\paragraph{Premises.}
An interstitial and a vacancy start at separation $r_0>R$ in an infinite, isotropic continuum. They exert no force on each other, diffuse independently with summed coefficient $D$, and recombine on first reaching separation $R$. The probability $P(r_0,t)$ of recombination by time $t$ obeys the backward diffusion equation
\begin{equation}
\partial_tP=\frac{D}{r_0}\,\partial_{r_0}^2(r_0P),\qquad P(R,t)=1,\quad P(r_0,0)=P(\infty,t)=0 .
\end{equation}

\paragraph{Why two groups separate.}
Dimensional analysis leaves $P$ two arguments, $R/r_0$ and $x=\delta/\sqrt{4Dt}$, with gap $\delta=r_0-R$. The function $f=r_0P/R$ diffuses on the half-line $\delta>0$ with boundary value 1, so it depends on $x$ alone. Solving $f''+2xf'=0$ gives
\begin{equation}
P=\frac{R}{r_0}\operatorname{erfc}x,\qquad x^2=\frac{t_d}{t},\qquad t_d=\frac{\delta^2}{4D}.
\end{equation}
As $t\to\infty$, a fraction $1-R/r_0$ escapes, whatever $D$ is.

\paragraph{Early times, or slow diffusion.}
For $x\gg1$, integrating the error integral by parts gives an exponentially small yield:
\begin{equation}
P=\frac{R}{r_0}\frac{e^{-x^2}}{\sqrt\pi\,x}\left[1-\frac{1}{2x^2}+O(x^{-4})\right].
\end{equation}

\paragraph{Late times, or fast diffusion.}
For $x\ll1$, expanding its integrand gives a $t^{-1/2}$ approach to saturation:
\begin{equation}
P=\frac{R}{r_0}\left[1-\frac{2}{\sqrt\pi}\left(x-\frac{x^3}{3}\right)+O(x^5)\right].
\end{equation}

\paragraph{The crossover in time.}
The rate
\begin{equation}
\partial_tP=\frac{R}{r_0}\frac{x^3e^{-x^2}}{\sqrt\pi\,t_d}
\end{equation}
peaks at $t=2t_d/3$. Half the eventual recombinations are complete at $x_h=$ 0.477, that is, at $t_{1/2}/t_d=$ 4.40; nine tenths need $t/t_d=$ 127. Because the rate falls as $t^{-3/2}$, the mean lifetime of the pairs that do recombine diverges.

\paragraph{The crossover in separation.}
For $\delta\ll R$ the escape fraction is $\delta/R-(\delta/R)^2+\dots$. For $r_0\gg R$ it falls short of unity by $R/r_0$, and $t_d=(r_0^2/4D)(1-2R/r_0+\dots)$. Escape and recombination are equally likely at $r_0=2R$.

\paragraph{When other vacancies take over.}
For $Dt\gg r_0^2$, the recombination rate per surviving pair loses its dependence on $r_0$ in the first two orders:
\begin{equation}
\frac{\partial_tP}{1-P}=\frac{R}{\sqrt{4\pi Dt^3}}\left[1-\frac{R}{\sqrt{\pi Dt}}+\dots\right].
\end{equation}
Add independent, uniformly distributed vacancies of constant density $n$, with $n^{1/3}r_0\ll1$. To first order in $n$ they capture the interstitial at the rate
\begin{equation}
n\int_R^\infty 4\pi r^2\,\partial_tP(r,t)\,dr=4\pi RDn\left[1+\frac{R}{\sqrt{\pi Dt}}\right].
\end{equation}
The two rates cross at
\begin{equation}
t_c=\frac{n^{-2/3}}{4\pi D}\left[1-\frac83Rn^{1/3}+\dots\right].
\end{equation}

\paragraph{Numbers.}
Model the close pairs left in Si by 1 MeV electrons with assumed values: $R=$ 0.5 nm, $n=$ 10¹⁵ cm$^{-3}$, the three separations tabulated, and $D=D_0e^{-E_m/k_BT}$ with $D_0=$ 10⁻³ cm$^2$/s and $E_m=$ 0.5 eV. The results belong to this model. At 300 K, $D=$ 398 nm$^2$/s, which sets $t_{1/2}$. An isothermal anneal of duration $t_a=$ 600 s completes half the correlated recombination at the temperature
\begin{equation}
T_{1/2}=\frac{E_m}{k_B\ln(4x_h^2D_0t_a/\delta^2)} .
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$r_0$ (nm) & escape fraction & $t_{1/2}$ (ms) & $T_{1/2}$ (K)\\
\hline
0.6 & 0.167 & 0.0276 & 160\\
1 & 0.500 & 0.690 & 176\\
3 & 0.833 & 17.2 & 195
\end{tabular}
\end{center}

The half-time scales as $\delta^2$ and spans a factor of 625, whereas $T_{1/2}$ depends logarithmically on $\delta$ and spans 34.6 K. At 300 K, uncorrelated capture takes over at $t_c=$ 1.97 s, later than all three half-times.

The solution $P=(R/r_0)\operatorname{erfc}x$ separates how many pairs recombine from when they do, as the figure shows for isolated pairs with the three tabulated separations, at 300 K and $R=$ 0.5 nm. On the logarithmic time axis the curves share one shape, an abrupt onset followed by a slow $t^{-1/2}$ approach to saturation; a wider separation lowers the plateau $R/r_0$ and delays the marked half-time in proportion to $\delta^2$. All three are close to their plateaus by $t_c$, when capture by other vacancies, not included in the curves, takes over.

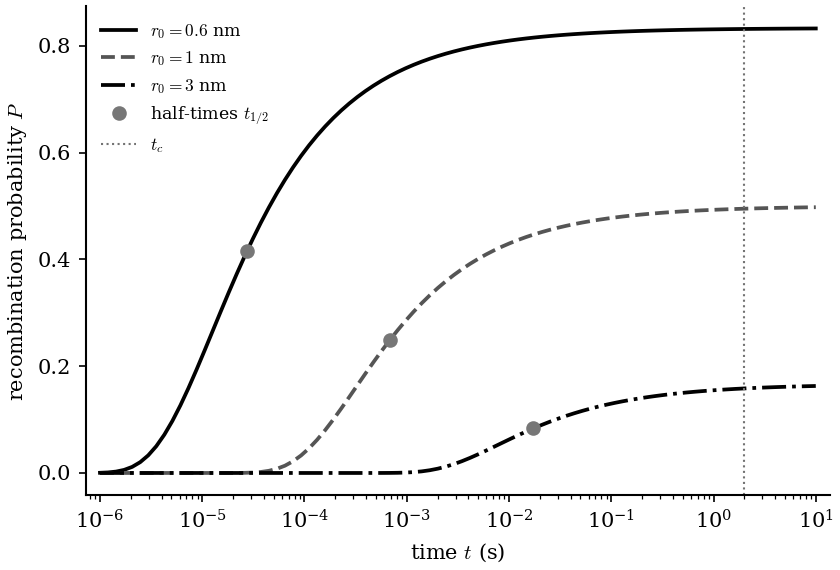

